# Mark columns for a cubic fit across the slit: even spacing is not optimal

Four evenly spaced columns of marks do not give the best cubic fit of an overlay component across the slit. The attempt below concludes that they do, and it is **wrong**. Its error shows in the variance of the fitted curve between the columns.

## Premises

A reticle has a fused silica pattern area 104 mm wide in the long direction of the slit. The coordinate $x$ is measured on the reticle from the centre of this area, so that $-a\le x\le a$, where the half-width $a$ is 52 mm. Write $u=x/a$.

1. One component of the registration error, the displacement of a mark from its design position, depends on $x$ alone and is a cubic: $m(u)=f(u)^{\mathsf T}\theta$, with $f(u)=(1,u,u^2,u^3)^{\mathsf T}$ and four unknown coefficients $\theta$.
2. There are $N$ readings, one per mark, and $N$ is a multiple of 4. Marks may stand anywhere in the interval. Marks that share a value of $x$ form a column, and there are at least four columns.
3. The reading errors have zero mean, are uncorrelated and have the same variance $s^2$ everywhere.
4. The coefficients are found by unweighted least squares.

The example has 64 readings and an assumed standard deviation $s$ of 0.4 nm. The uncertainties computed from it belong to this model.

For marks at $u_1,\dots,u_N$, least squares gives the coefficients the covariance matrix $s^2M^{-1}/N$, where

$$M=\frac1N\sum_{j=1}^N f(u_j)f(u_j)^{\mathsf T}.$$

The prediction variance is the variance of the fitted curve, without the noise of any further reading:

$$v(u)=\frac{s^2}{N}\,d(u),\qquad d(u)=f(u)^{\mathsf T}M^{-1}f(u).\tag{1}$$

A design is a choice of the $N$ positions. It is **D-optimal** if it maximises $\det M$, which minimises the determinant of the coefficient covariance. It is **minimax** if it makes the largest $v$ in the slit as small as possible.

> **Predict.** Average $d$ over the marks themselves. Does the answer depend on where they stand?

It does not. Writing each quadratic form as a trace gives

$$\frac1N\sum_{j=1}^N d(u_j)=\operatorname{tr}\left(M^{-1}M\right)=4.$$

A maximum cannot lie below an average, so every design obeys

$$\max_{|u|\le1}v(u)\ge\frac{4s^2}{N}.\tag{2}$$

## The wrong attempt

**One of these five lines is faulty, and the conclusion that rests on it is false.**

**Line A.** A cubic has four coefficients, so take four columns with $n=N/4$ marks each. The fitted cubic passes through the four column means.

**Line B.** Each column mean has variance $s^2/n=4s^2/N$, so the fitted curve has this variance at each column.

**Line C.** Between the columns, the fitted value is a weighted sum of the four column means, with weights that add up to 1.

**Line D.** Space the columns evenly, at $x=\pm a$ and $\pm a/3$. No gap is then wider than another, and the weighted sum is nowhere noisier than a single column mean.

**Line E.** The largest variance is therefore $4s^2/N$. This meets the bound (2), so the evenly spaced design is optimal.

**Wrong answer:** put the columns at ±52 mm and ±17.3 mm, and the standard deviation of the fitted curve is at most 0.1000 nm across the reticle.

> **Predict.** Where would you evaluate the variance to test this claim: at a column, at the centre, or in an outer gap?

## The symptom

Keep the inner position free, with columns at $u=\pm1$ and $u=\pm b$, where $0<b<1$. The weight of a column mean is the Lagrange cubic that equals 1 at that column and 0 at the other three:

$$L_{\pm1}(u)=\frac{(u^2-b^2)(1\pm u)}{2(1-b^2)},\qquad L_{\pm b}(u)=\frac{(1-u^2)(b\pm u)}{2b(1-b^2)}.$$

The column means are uncorrelated, so their variances add with the squared weights:

$$v(u)=\frac{4s^2}{N}\,S(u),\qquad S(u)=\sum_i L_i(u)^2.$$

Comparison with (1) gives $d=4S$. Adding the squares in pairs cancels the odd powers of $u$:

$$S(u)=\frac{b^2(u^2-b^2)^2(1+u^2)+(1-u^2)^2(b^2+u^2)}{2b^2(1-b^2)^2}.\tag{3}$$

The attempt claims that $S\le1$ throughout the slit when $b=1/3$. A test at a column cannot expose it, because $S=1$ there for any $b$. A test at the centre does not expose it either, because $S(0)=41/64$.

Now take $u=1/2$, which lies in an outer gap, 26 mm from the centre.

| Column at $u$ | Weight at $u=1/2$ | Squared weight |
|---|---|---|
| $-1$ | 0.0391 | 0.0015 |
| $-1/3$ | -0.2109 | 0.0445 |
| $+1/3$ | 1.0547 | 1.1124 |
| $+1$ | 0.1172 | 0.0137 |
| Sum | 1 | 1.1721 |

This is the symptom. The variance at this point is 1.172 times the claimed maximum, so the fitted curve is noisier here than at any column.

> **Predict.** The weights do add up to 1. Which line fails, and which entries of the table show why?

## The faulty line

Line A holds. The sum of squared residuals splits into the scatter within the columns, which does not depend on $\theta$, and $n$ times the squared misfits of the column means. The interpolating cubic makes the second part zero. Line B follows from premise 3. Line C holds because interpolating four equal values returns that constant.

**Line D is the faulty line.** It treats the weighted sum as an average with weights between 0 and 1. Such weights would give $L_i^2\le L_i$ and hence $S\le1$. In the table, however, one weight is negative and another exceeds 1. Equal gaps put no such limit on the weights, and whether $S$ exceeds 1 has to be decided from (3).

> **Predict.** The value of $S$ at an inner column is 1. What must its slope be there if $S$ is to stay at or below 1 on both sides?

The slope must vanish. At $u=b$ the weight $L_b$ equals 1 and the other three are zero, so $S'(b)=2L_b'(b)$. Logarithmic differentiation of the three linear factors of $L_b$ gives

$$S'(b)=2\left(\frac1{b-1}+\frac1{b+1}+\frac1{2b}\right)=\frac{1-5b^2}{b(1-b^2)}.\tag{4}$$

For $b=1/3$ the slope is $3/2$. The variance is still rising as it passes outward through the inner column, so it overshoots $4s^2/N$ just beyond it. The outer columns need no zero slope, because the interval ends there.

## The mended derivation

### Step 1: place the inner columns

Keep lines A to C and replace line D by the condition $S'(b)=0$. Equation (4) then gives

$$b=\frac1{\sqrt5}.$$

This is larger than $1/3$, so the inner columns move outward.

> **Predict.** A zero slope is a local condition. What form of $1-S$ would prove that $S\le1$ across the whole slit?

### Step 2: check the whole slit

A product of non-negative factors would prove it. The polynomial $1-S$ has degree six. It now has double zeros at $u=\pm1/\sqrt5$ and zeros at $u=\pm1$, so it is a constant times $(1-u^2)(5u^2-1)^2$. Equation (3) gives $S(0)=13/16$, which fixes the constant at $3/16$. With a star marking this design,

$$S_*(u)=1-\frac{3}{16}(1-u^2)(5u^2-1)^2.\tag{5}$$

The subtracted term is non-negative for $|u|\le1$ and vanishes at the four columns and nowhere else. The largest prediction variance is therefore $4s^2/N$. It meets the bound (2), so the design is minimax.

> **Predict.** Does maximising $\det M$ select the same $b$?

### Step 3: maximise the determinant

Let $V$ be the square matrix whose rows are $f^{\mathsf T}$ at $u=-1,-b,b,1$. Then $M=V^{\mathsf T}V/4$. The Vandermonde determinant is the product of the six differences between column positions, so

$$\det V=4b(1-b^2)^2,\qquad \det M=\frac{b^2(1-b^2)^4}{16}.\tag{6}$$

The derivative of $\det V$ with respect to $b$ is $4(1-b^2)(1-5b^2)$. It changes from positive to negative at $b=1/\sqrt5$, so the two criteria select the same position within this family of designs.

> **Predict.** Could a design with more columns, or an asymmetric one, have a larger determinant? Try averaging $d_*=4S_*$ over its marks.

### Step 4: exclude every other design

Let $M$ belong to any competing design with marks at $u_j$, and let $M_*$ belong to the starred design. By (5),

$$\operatorname{tr}\left(M_*^{-1}M\right)=\frac1N\sum_{j=1}^N d_*(u_j)\le4.$$

The four eigenvalues of $M_*^{-1}M$ are positive, because this matrix is similar to the positive definite $M_*^{-1/2}MM_*^{-1/2}$. The inequality of the arithmetic and geometric means then gives

$$\frac{\det M}{\det M_*}\le\left[\frac14\operatorname{tr}\left(M_*^{-1}M\right)\right]^4\le1.$$

Equality requires $d_*(u_j)=4$ for every mark, so all marks must stand in the four starred columns. If these columns hold fractions $p_1,\dots,p_4$ of the marks, then $\det M=p_1p_2p_3p_4(\det V)^2$. By the same inequality, the product is largest when each fraction is $1/4$, and for no other choice.

**Result.** Under premises 1 to 4, the unique D-optimal design puts $N/4$ marks at each of

$$x=\pm a,\qquad x=\pm\frac{a}{\sqrt5}.$$

Its largest prediction variance in the slit is $4s^2/N$, the lowest possible for $N$ readings.

## The size of the error on the reticle

> **Predict.** Over which part of the pattern area does the evenly spaced design break its claimed limit?

Put $b=1/3$ in (3), write $t=u^2$ and factorise:

$$S_{\mathrm{even}}=1+\frac{(1-t)(9t-1)(23-45t)}{64}.\tag{7}$$

Within the slit, the added term is positive for $1/9<t<23/45$. The limit is thus broken in two bands, from 17.3 mm to 37.2 mm on either side of the centre. Together they cover 38.2 % of the width.

Setting the derivative of (7) with respect to $t$ to zero and completing the square gives $(135t-73)^2=4\cdot301$. The root inside the band is

$$t_{\mathrm{peak}}=\frac{73-2\sqrt{301}}{135}.$$

The peaks lie at ±27.7 mm, where $S_{\mathrm{even}}$ equals 1.178. The table compares the two designs, each with 16 marks per column.

| Quantity | Evenly spaced | D-optimal |
|---|---|---|
| Outer columns (mm) | ±52.0 | ±52.0 |
| Inner columns (mm) | ±17.3 | ±23.3 |
| Largest variance, in units of $s^2/N$ | 4.71 | 4 |
| Largest standard deviation (nm) | 0.1085 | 0.1000 |
| Standard deviation at ±27.7 mm (nm) | 0.1085 | 0.0988 |
| Standard deviation at the centre (nm) | 0.0800 | 0.0901 |

The wrong attempt places each inner column 5.92 mm too close to the centre. Its largest variance exceeds both its own claim and the optimum by 17.8 %, and its largest standard deviation exceeds them by 8.53 %. These percentages do not depend on $a$, $s$ or $N$. At the centre the evenly spaced design has the smaller variance, so a comparison made at that point alone would favour the wrong design.

The position $x$ runs from the centre to the edge of the pattern area in the plot, which shows the standard deviation $\sqrt{v}$ of both designs for 64 readings with $s$ = 0.4 nm; the other half is the mirror image. The evenly spaced curve crosses the claimed limit of 0.1000 nm at its inner column, peaks at 27.7 mm and stays above the limit out to 37.2 mm. The D-optimal curve reaches the limit only at its columns, and at the inner one, at 23.3 mm, it touches with zero slope.

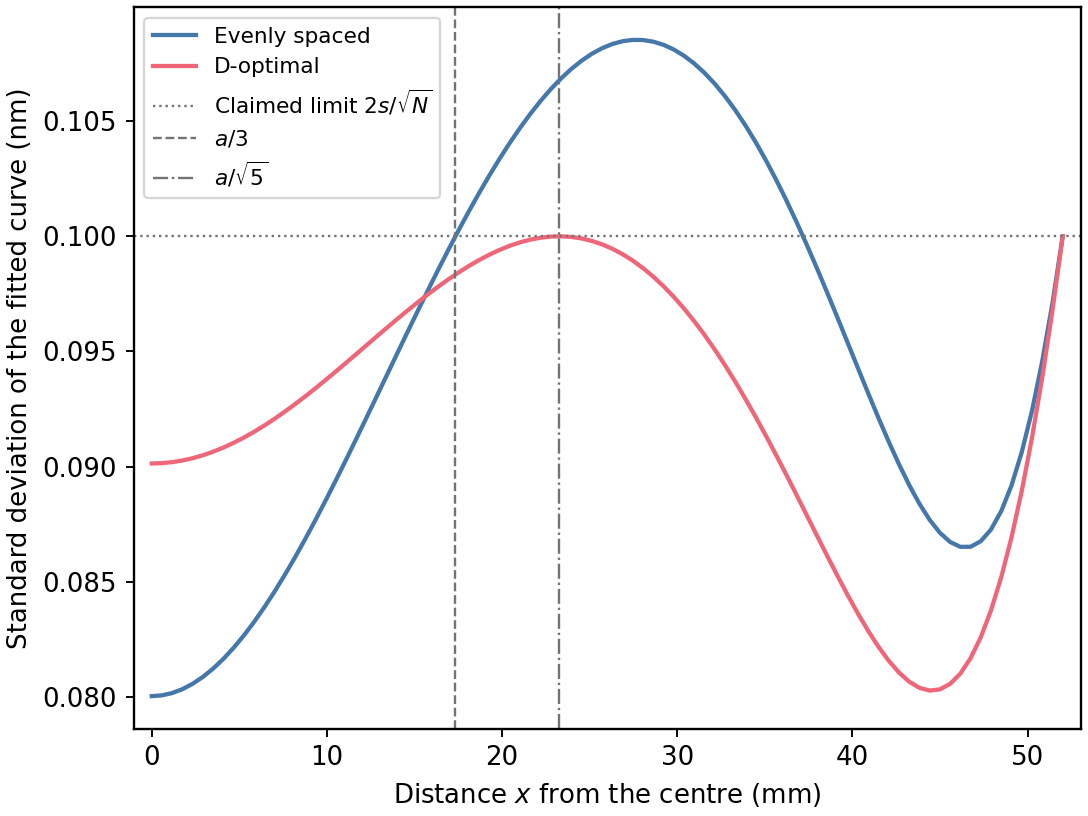

> **Predict.** How many extra readings would make up for the misplaced columns? Is the answer the same for both criteria?

By (6), the ratio of the determinants is

$$\frac{\det M_{\mathrm{even}}}{\det M_*}=2^4\left(\frac59\right)^5,$$

which equals 0.847. The determinant of the coefficient covariance scales as $N^{-4}$, so matching it takes 4.2 % more readings, before rounding to whole columns.

The prediction variance scales as $1/N$, so matching the largest variance takes more than that, namely 17.8 % more readings. Rounded up to equal columns, the evenly spaced design needs 76 readings to keep the standard deviation at or below 0.1000 nm across the pattern area. With the inner columns at ±23.3 mm, 64 readings achieve this.